# Heating a gas beside a hard wall

"The density-gradient model with $\lambda=1/3$ is the high-temperature limit of quantum mechanics, so heating the gas should make it accurate." The model replaces the Schrödinger equation by an equation for the density alone, and $\lambda$ sets the strength of its quantum term. Here both are solved for a dilute electron gas, with silicon's heavier mass, in a flat potential ending at an impenetrable wall.

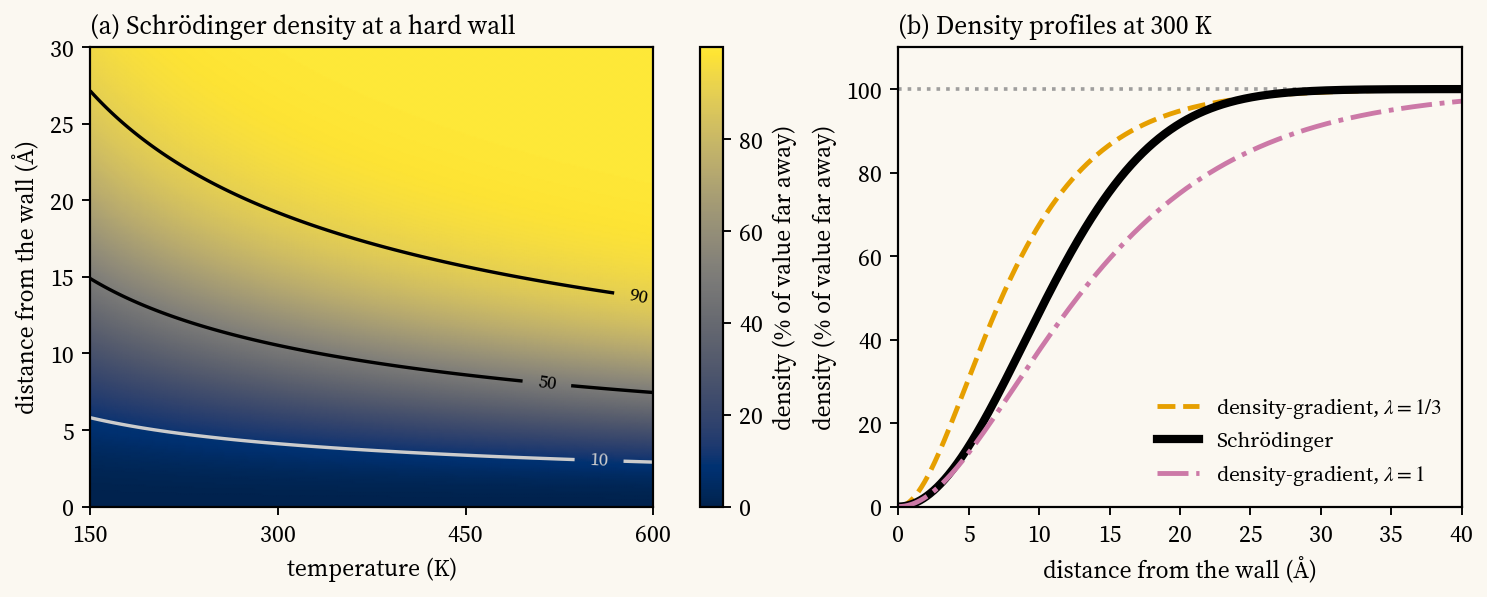

Follow the 50 and 90 contours in (a) from 150 K to 600 K. Each ends at half its starting height. Four times the temperature halves every distance, so the Schrödinger profile shrinks towards the wall but keeps its shape.

The density-gradient profiles shrink by the same factor. In a flat potential, their only length is

$$\sqrt{\lambda}\,\frac{\hbar}{\sqrt{2mkT}},$$

where $m$ is the electron mass and $kT$ the thermal energy. Heating therefore rescales the distance axis of (b) for all three curves together, and the dashed curve never closes in on the black one. The value $1/3$ belongs to a hot gas in a *smooth* potential, and a hard wall is not smooth at any temperature.

The same formula lets you estimate a coefficient that isn't plotted: the $\lambda$ that would put the half-density point in the right place. Distances in the model grow as $\sqrt\lambda$, so start from the $\lambda=1$ curve. In (b), read where the black and pink curves reach 50%, then square the ratio of the two distances:

$$\lambda_{50}=\left(\frac{z_\text{black}}{z_\text{pink}}\right)^2\approx 0.7.$$

That is about twice $1/3$, and it holds at 150 K as well as at 600 K.

It matches only one point, though. Try the same estimate at 90%, and the black-to-pink ratio is clearly smaller, so the required $\lambda$ drops. Changing $\lambda$ can stretch the model's profile, but it can't give it the Schrödinger shape.